## Problem

In a model of plasma-assisted polishing, a plasma oxidises a flat silicon carbide surface between abrasive passes. Between passes the uniform oxide thickness $h$ obeys

$$\frac{d(h^2)}{dt}=K,$$

with an assumed constant $K$ = 0.4 nm²/s. The passes are instantaneous and come at intervals $\tau$ = 3 s. Each removes an assumed fraction $f$ = 0.2 of the oxide present and no carbide. Growing a unit thickness of oxide consumes an assumed thickness $\beta$ = 0.5 of carbide. The surface is bare at $t=0$, and the first pass comes at $t=\tau$. For this model, find:

1. the steady oxide thickness just before and just after a pass;
2. the steady mean removal rates of oxide and of carbide;
3. the first pass at which the oxide has reached the fraction $p$ = 0.99 of its steady thickness before contact;
4. the change of $\tau$ alone, or of $f$ alone, that doubles the steady rates.

## Solution

**1. Steady thickness.** Let $h_n$ be the thickness just before pass $n$. The pass leaves $(1-f)h_n$, and integrating the growth law over the next interval adds $K\tau$ to the square of the thickness:

$$h_{n+1}^2=(1-f)^2h_n^2+K\tau,\qquad h_1^2=K\tau .$$

Iteration gives a geometric series. Since $1-(1-f)^2=f(2-f)$,

$$h_n^2=K\tau\sum_{j=0}^{n-1}(1-f)^{2j}=\frac{K\tau}{f(2-f)}\left[1-(1-f)^{2n}\right].\tag{1}$$

For $0<f\le 1$ the bracket tends to 1, so the steady thickness before contact is

$$h_*=\sqrt{\frac{K\tau}{f(2-f)}}.\tag{2}$$

With $K\tau$ = 1.20 nm² and $f(2-f)$ = 0.360, the thickness is $h_*$ = **1.83 nm** before a pass and $(1-f)h_*$ = **1.46 nm** after it.

**2. Removal rates.** Each steady pass removes $fh_*$ = 0.365 nm of oxide. Dividing by $\tau$ and using (2),

$$R_{\mathrm{ox}}=\frac{fh_*}{\tau}=\sqrt{\frac{Kf}{(2-f)\,\tau}}.\tag{3}$$

Here $K/\tau$ = 0.133 nm²/s² and $f/(2-f)$ = 0.111, so $R_{\mathrm{ox}}$ = **0.122 nm/s**.

In a steady cycle the film regrows by the thickness $fh_*$ that the pass removed, consuming $\beta fh_*$ of carbide. The carbide therefore recedes at the mean rate $R_{\mathrm{SiC}}=\beta R_{\mathrm{ox}}$ = **0.0609 nm/s**.

**3. Approach to the steady cycle.** By (1) and (2), $h_n\ge ph_*$ is equivalent to $(1-f)^{2n}\le 1-p^2$. For $0<f<1$, taking logarithms and dividing by the negative number $2\ln(1-f)$ gives

$$n\ge\frac{\ln(1-p^2)}{2\ln(1-f)}.$$

The right side equals 8.78, so the condition is first met at **pass 9**, at $t$ = 27 s. The number of passes is independent of $K$ and $\tau$.

**4. Doubling the rates.** Equation (3) gives $R_{\mathrm{ox}}\propto\tau^{-1/2}$. At fixed $f$ the interval must therefore fall to $\tau'=\tau/4$ = **0.750 s**, and by (2) the thickness before contact halves to 0.913 nm.

At fixed $\tau$ the new fraction $f'$ must satisfy

$$\frac{f'}{2-f'}=\frac{4f}{2-f},\qquad\text{so}\qquad f'=\frac{8f}{2+3f}.$$

The requirement $f'\le 1$ is met for $f\le 2/5$, which holds here. The result is $f'$ = **0.615**, and by (2) the thickness before contact becomes 1.19 nm.

The two ways of doubling the rates appear in the plot of (3) against the fraction removed per pass, for the intervals $\tau$ = 3 s and $\tau'$ = 0.750 s at fixed $K$ = 0.4 nm²/s. From the original rate of 0.122 nm/s at $f$ = 0.2, the doubled rate of 0.243 nm/s is reached either by moving straight up to the curve for $\tau'$ or by following the curve for $\tau$ to $f'$ = 0.615.

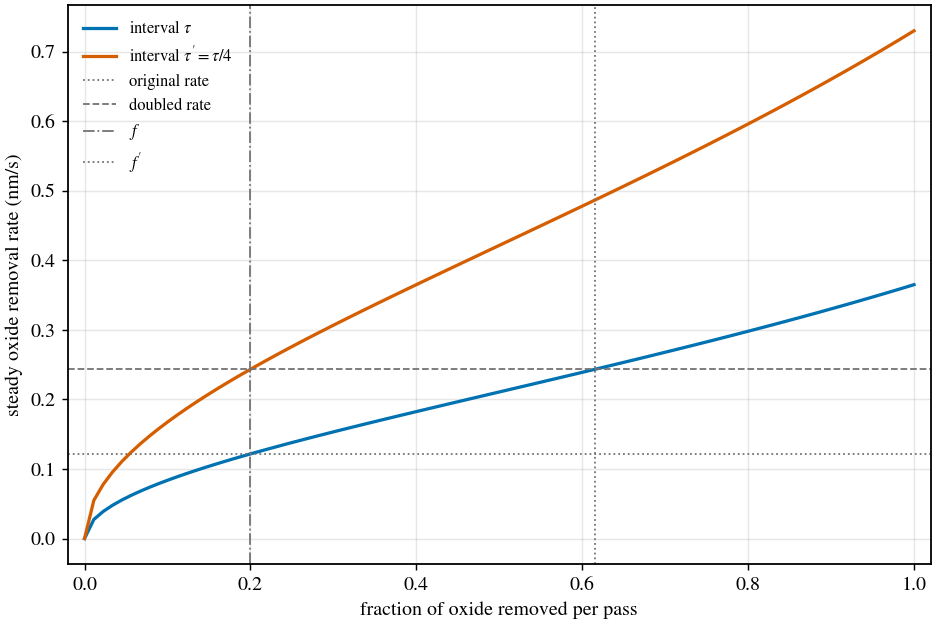

